# Intervalley scattering in strained silicon

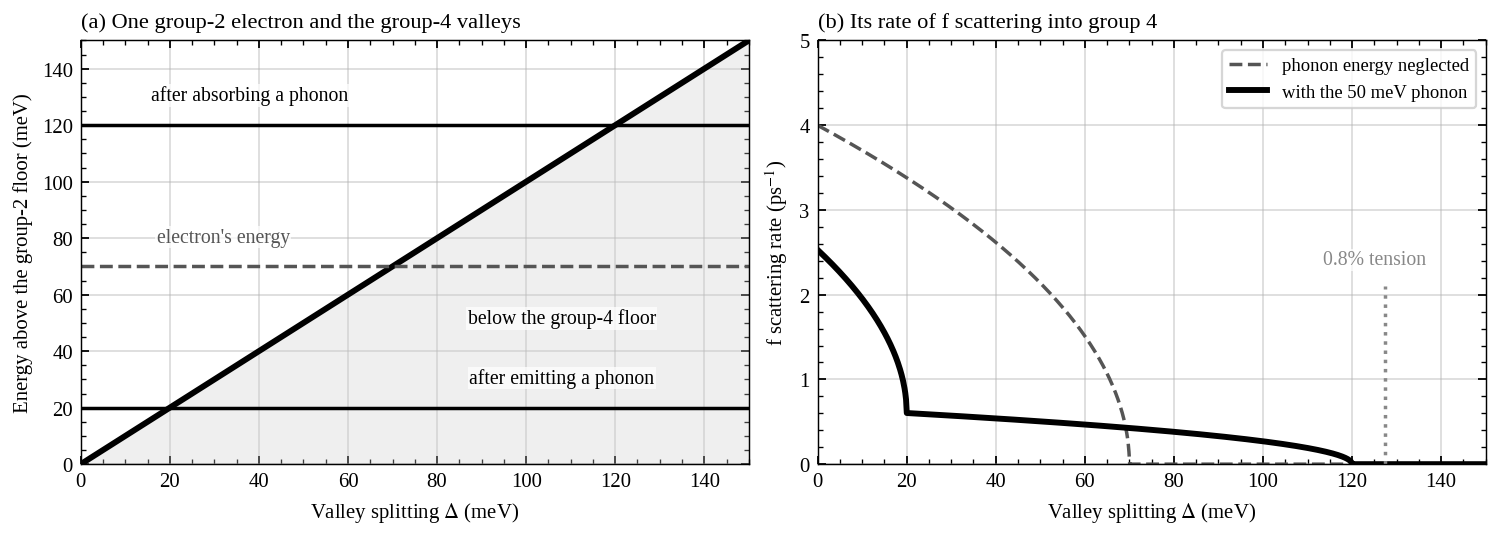

Conduction electrons in silicon occupy six energy valleys. Stretching a film equally along both in-plane directions raises four of them (group 4) above the other two (group 2) by the valley splitting $\Delta$. An electron can jump from group 2 to group 4 by absorbing or emitting a phonon, a quantum of lattice vibration. This is called f scattering. The example follows one group-2 electron with 70 meV of kinetic energy in a simple model at 300 K, with a single phonon energy of 50 meV.

**Before stretching.** At the left edge of panel (a), both solid horizontal lines lie above the group-4 floor, the rising diagonal. The electron can therefore jump either way. The black curve in (b) starts near 2.5 ps⁻¹, so the average wait for a jump, if nothing else intervenes, is $1/2.5 = 0.4$ ps.

**The first route closes.** As $\Delta$ grows, the diagonal reaches the lower solid line. Emission would now leave the electron below the group-4 floor, where there are no states to receive it. Directly across in (b), at the same splitting, the black curve has a sharp corner. The rate there, about 0.6 ps⁻¹, is due to absorption alone.

The corner allows the two routes to be compared. The density of final states grows as the square root of the height above the floor. For absorption this height is 100 meV at the corner and 120 meV at $\Delta=0$, so its rate without strain is

$$0.6\sqrt{120/100}\approx0.66\ \text{ps}^{-1}.$$

Emission supplies the remaining 1.84 ps⁻¹, about 2.8 times as much, although it lands only 20 meV above the floor, where states are scarcer by a factor $\sqrt{20/120}\approx0.41$. State for state, emission is thus favoured by $2.8/0.41\approx7$. Theory gives the same ratio, $e^{\hbar\omega/kT}=e^{50/26}\approx7$, where $\hbar\omega$ is the phonon energy and $kT$ the thermal energy. Absorption needs a phonon that is already present; emission does not.

**The second route closes.** Further right, the diagonal passes the electron's own energy, the dashed line in (a), yet the black curve in (b) stays above zero. The electron can still enter valleys whose floor is higher than its own energy, because an absorbed phonon pays the difference. This ends only where the diagonal meets the upper solid line.

**At 0.8% tension.** The dotted line in (b) shows which routes remain for this electron at that strain. Its other collisions, within its valley and with the opposite valley, continue. Group-2 electrons with more than about 78 meV can still absorb a phonon and jump, but they are a minority, so f scattering out of group 2 becomes rare. This is one reason why stretched silicon conducts better in the plane of the film.